# A straight resistivity plot does not certify its intercept

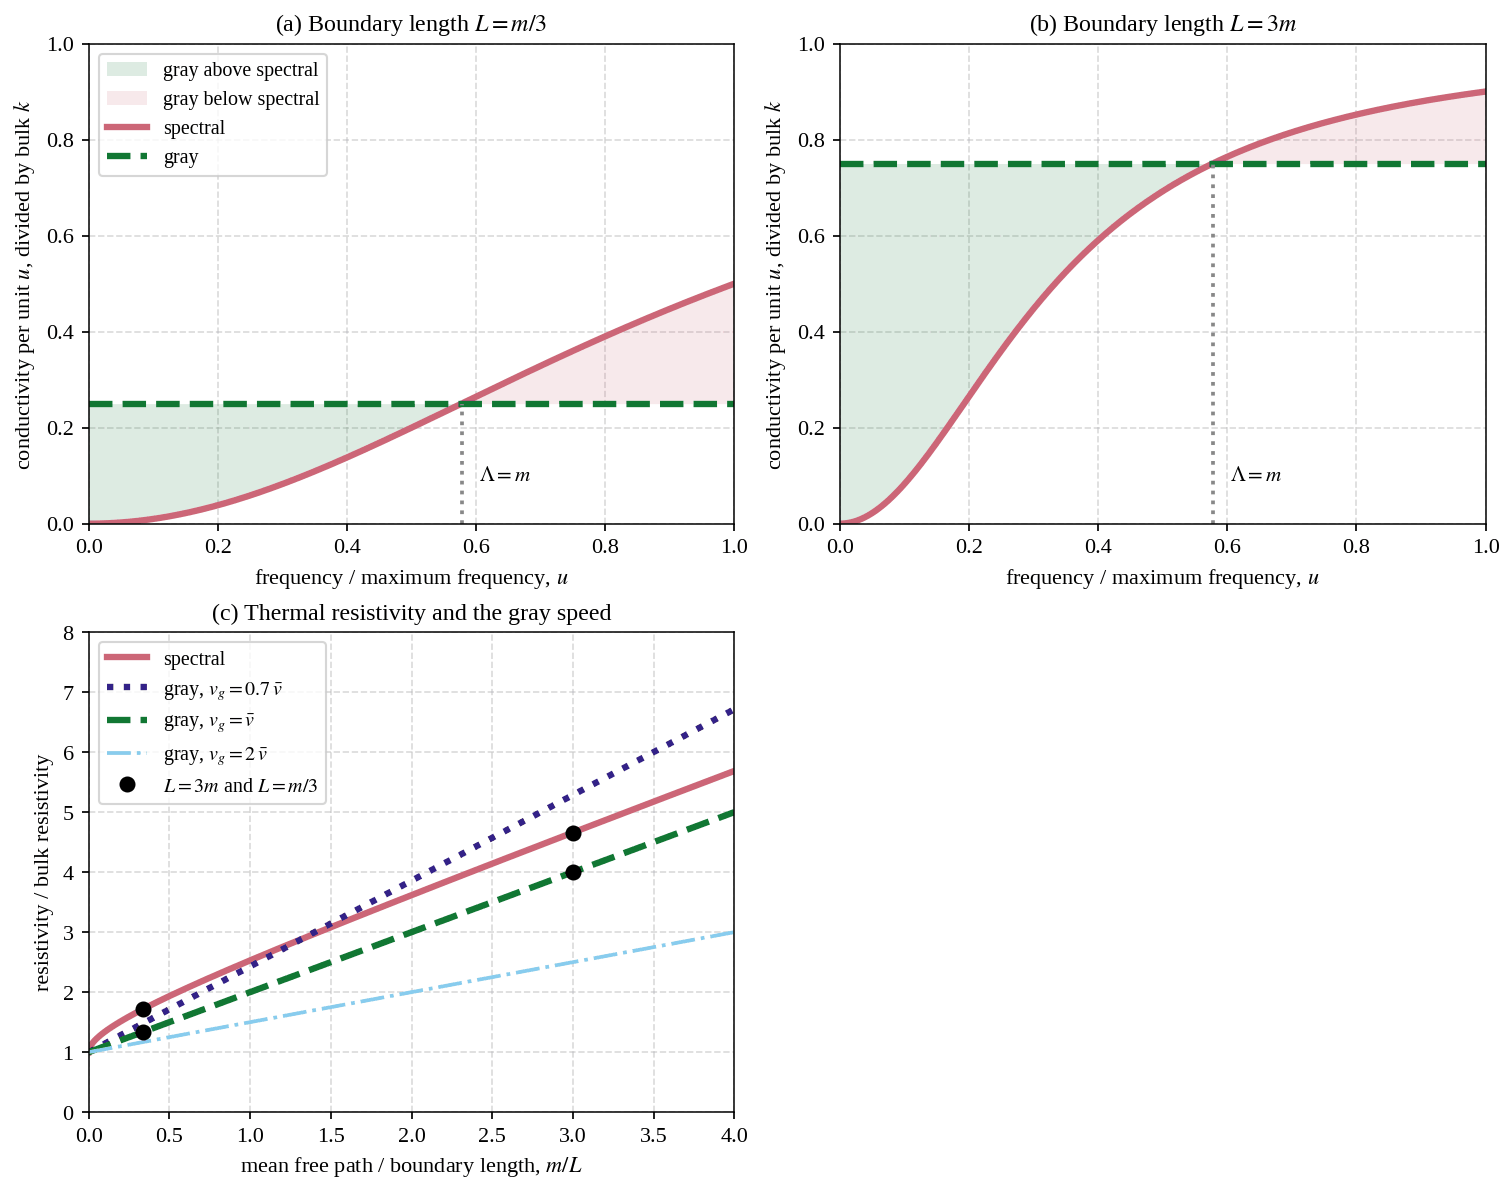

**The claim:** "If thermal resistivity is linear in inverse boundary length, a gray phonon model applies. Fit the line: its slope gives the carrier speed and its intercept the bulk resistivity."

## Put a ruler on panel (c)

The solid salmon curve is a spectral model with constant phonon speed, classical heat capacity and scattering rate proportional to frequency squared. Bulk and boundary scattering add by Matthiessen's rule, with one boundary length $L$ for all modes. The mean free path $m$ is weighted by heat capacity times speed.

Between $m/L=2$ and 4 the curve could pass for a straight line. Read its height at both ends. Twice the first minus the second is the fitted intercept: about 1.5, where the bulk value is 1. The fit would therefore report a bulk conductivity one third too low.

The slope fares much better. A gray line rises as $\bar v/v_g$ in these units, where $v_g$ is the gray speed and $\bar v$ the average speed weighted by heat capacity. The same two readings give a slope near 1.05, so $v_g\approx0.95\,\bar v$. This is why the salmon curve runs almost parallel to the dashed green line there, yet well above it. Short boundary lengths reveal how fast heat is carried, but say little about how far it travels in bulk.

## What the fitting window controls

Move the window to $m/L=0.5$ and 1. The same construction now gives about 1.3: better, but the inferred bulk conductivity is still low by roughly a quarter.

Panel (b) shows what the larger samples are still missing. In bulk, every equal interval of $u$ carries the same share of the conductivity, so the unsuppressed spectrum would lie along the top of the frame. The area between that edge and the salmon curve is the conductivity lost to boundaries. Find where the curve reaches half height: there the bulk free path equals $L$. Since the free path varies as $u^{-2}$, this point moves left only as $L^{-1/2}$.

For large $L$ the lost area shrinks at the same rate, which produces the steep hook at the left edge of panel (c). Once the window lies within that square-root regime, making all its lengths four times larger only halves the intercept error.

That rate belongs to this scattering law, continued to zero frequency. The sign of the error is more general: under Matthiessen's rule with a common $L$, any spread of free paths makes resistivity concave in $1/L$, so a line through two sizes meets the axis above the bulk value. The intercept is exact only if all heat-carrying modes share one free path.